Dear colleague,

Reading a mean-square torque off a Poley band with the three-variable Mori formula assumes that the last memory function in the chain decays instantaneously. If it lasts a short time $\tau$, the band moves up in frequency, while the area under the dipole correlation function stays the same. Part of the torque you infer is then really memory.

**The model and its conventions**

I represent OCS in a liquid alkane by a dilute, rigid, classical linear rotor. Its dipole lies along the axis $\mathbf u$, its moment of inertia is $I$, and the solvent exerts a torque $\mathbf N$ perpendicular to $\mathbf u$. Solute dipoles are uncorrelated, induced dipoles are left out, and the refractive index and local-field factor are constant across the band. With

$$C(t)=\langle \mathbf u(0)\cdot\mathbf u(t)\rangle,\qquad \tilde C(s)=\int_0^\infty C(t)\,e^{-st}\,dt ,$$

the absorption coefficient is then proportional to $A(\omega)=\omega^2\,\mathrm{Re}\,\tilde C(i\omega)$, where $\omega$ is an angular frequency.

Mori's projection gives

$$\tilde C(s)=\cfrac{1}{s+\cfrac{K_0}{s+\cfrac{K_1}{s+g(s)}}},\qquad g(s)=\int_0^\infty m(t)\,e^{-st}\,dt ,$$

where $m(t)$ is the last memory function. The two constants follow from the short-time derivatives $C''(0)=-K_0$ and $C''''(0)=K_0^2+K_0K_1$.

Let $\mathbf w$ be the angular velocity, perpendicular to the axis. Then $|\dot{\mathbf u}|^2=w^2$ and

$$\ddot{\mathbf u}=-w^2\mathbf u+\frac{\mathbf N\times\mathbf u}{I}.$$

The two parts of $\ddot{\mathbf u}$ are perpendicular. The Maxwell distribution for two rotational degrees of freedom gives $\langle w^2\rangle=2kT/I$ and $\langle w^4\rangle=8(kT/I)^2$. Hence

$$K_0=\frac{2kT}{I},\qquad K_1=\frac{8(kT/I)^2+\langle N^2\rangle/I^2}{K_0}-K_0=\frac{2kT}{I}+\frac{\langle N^2\rangle}{2IkT}.$$

**Where the assumption enters**

So far nothing has been said about $m(t)$. The three-variable theory now replaces $g(s)$ by a constant $\gamma$, which makes $m(t)$ a spike of area $\gamma$ at the time origin. Two results follow.

First, the area under $C(t)$, which I call $\tau_D$, is

$$\tau_D=\tilde C(0)=\frac{K_1}{K_0\gamma}.$$

If you instead fit the slowest exponential, its time constant for small $\gamma$ is $(K_0+K_1)/(K_0\gamma)$. This follows from the small root of the denominator $s^3+\gamma s^2+(K_0+K_1)s+K_0\gamma$.

Second, the band shape is

$$A(\omega)=\frac{\gamma K_0K_1\,\omega^2}{\omega^2(\omega^2-K_0-K_1)^2+\gamma^2(\omega^2-K_0)^2}.$$

Setting its derivative to zero gives, at the Poley maximum,

$$\omega^2=K_0+K_1-\frac{\gamma^2}{2}\left(1-\frac{K_0^2}{\omega^4}\right),$$

so the peak tends to $\omega^2=K_0+K_1$ as $\gamma\to0$.

The spike leaves a trace at short times. It gives $C(t)$ a term $-K_0K_1\gamma\,|t|^5/120$. In equilibrium $C(t)=C(-t)$, so if the forces are smooth enough for $C$ to have five derivatives at $t=0$, no such odd term can occur. For such forces the memory has a finite duration.

**The first correction**

Let $m(t)$ have a positive area and a finite first moment, and define

$$\gamma=\int_0^\infty m(t)\,dt,\qquad \tau=\frac1\gamma\int_0^\infty t\,m(t)\,dt .$$

Expanding the exponential in $g(s)$ to first order gives $g(s)\approx\gamma(1-s\tau)$, whatever the detailed shape of $m(t)$. The innermost fraction becomes

$$\frac{K_1}{s+\gamma(1-s\tau)}=\frac{K_1^*}{s+\gamma^*},\qquad K_1^*=\frac{K_1}{1-\gamma\tau},\quad \gamma^*=\frac{\gamma}{1-\gamma\tau}.$$

The formula keeps its three-variable form, with both constants enlarged by the same factor for $0<\gamma\tau<1$. Their ratio is unchanged, and so is $\tau_D$. This holds beyond first order too, because $\tau_D$ depends on $g(0)=\gamma$ and not on how $g$ varies with $s$.

The peak does move. To leading order in $\gamma$ and $\tau$,

$$\omega^2=K_0+K_1+K_1\gamma\tau,\qquad \delta\omega=\frac{K_1\gamma\tau}{2\sqrt{K_0+K_1}} .$$

For positive $\tau$ the shift is upward. The premises are small damping, $\gamma\tau\ll1$, and $\omega\tau\ll1$ at the band.

**How large it is for the model solution**

At 295 K I take an assumed moment of inertia of 80 amu Å$^2$, an assumed root-mean-square torque of 5 $kT$ and an assumed $\gamma$ of 1 ps$^{-1}$. These give $K_1/K_0=$ 7.25 and $\tau_D=$ 7.25 ps. The frequency $\sqrt{K_0+K_1}$ corresponds to 37.8 cm$^{-1}$, and the numerical maximum of the three-variable band lies at 37.6 cm$^{-1}$.

To test the first-order shift, I give the memory an assumed exponential form, $m(t)=(\gamma/\tau)e^{-t/\tau}$, so that $g(s)=\gamma/(1+s\tau)$. I then locate the maximum of $A(\omega)$ numerically and subtract the three-variable maximum. The memory times in the table are assumed as well.

| $\tau$ (ps) | First-order shift (cm$^{-1}$) | Numerical shift (cm$^{-1}$) |
|---|---|---|
| 0.02 | 0.33 | 0.33 |
| 0.05 | 0.83 | 0.80 |
| 0.10 | 1.66 | 1.26 |

For the two shorter times the first-order result agrees with the numerical one to within 5 percent. For the longest it is too large by more than a quarter; there $\omega\tau$, evaluated at $\sqrt{K_0+K_1}$, has reached 0.71.

How long can the memory last before the first-order shift misleads you? The plot shows both shifts against $\tau$ for the exponential memory, with the temperature held at 295 K, the moment of inertia at 80 amu Å$^2$, the root-mean-square torque at 5 $kT$ and $\gamma$ at 1 ps$^{-1}$. The two curves start out together, but the numerical one then bends away below the straight first-order line and levels off.

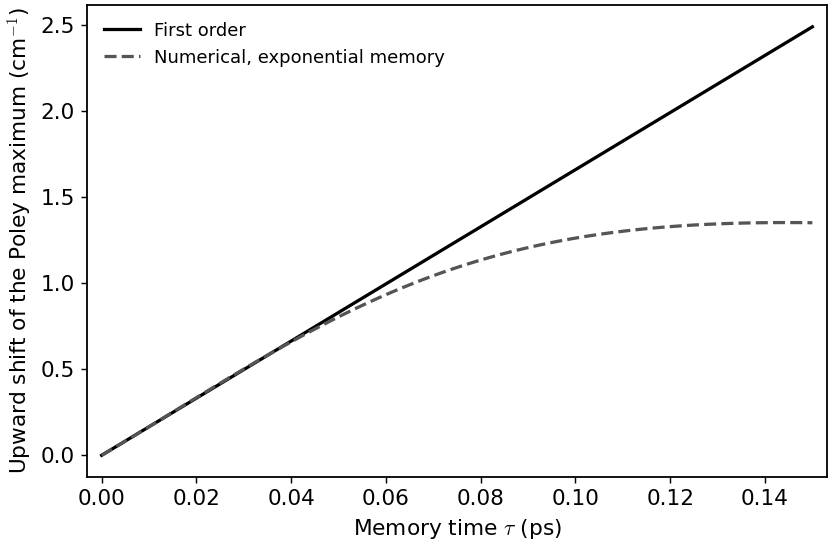

**What this does to your torque**

Suppose you set the observed $\omega^2$ equal to $K_0+K_1$ and solve for the torque. The term $K_1\gamma\tau$ is then counted as part of $K_1$. Since $K_1-K_0=\langle N^2\rangle/(2IkT)$, the relative error in the mean-square torque is, to first order,

$$\frac{\delta\langle N^2\rangle}{\langle N^2\rangle}=\gamma\tau\,\frac{K_1}{K_1-K_0}.$$

For the model with $\tau=$ 0.05 ps, this is an overestimate of 5.8 percent.

You can put the correction in terms of your relaxation time by writing $\gamma\tau=(K_1/K_0)(\tau/\tau_D)$. The memory time must therefore be short compared with $\tau_D K_0/K_1$, a stricter demand than $\tau\ll\tau_D$ whenever the solvent exerts a torque. Because $\tau_D$ itself does not depend on $\tau$ at fixed $\gamma$, $K_0$ and $K_1$, agreement with the measured $\tau_D$ cannot show that the memory is instantaneous. The position of the band carries that information, provided the torque is known independently.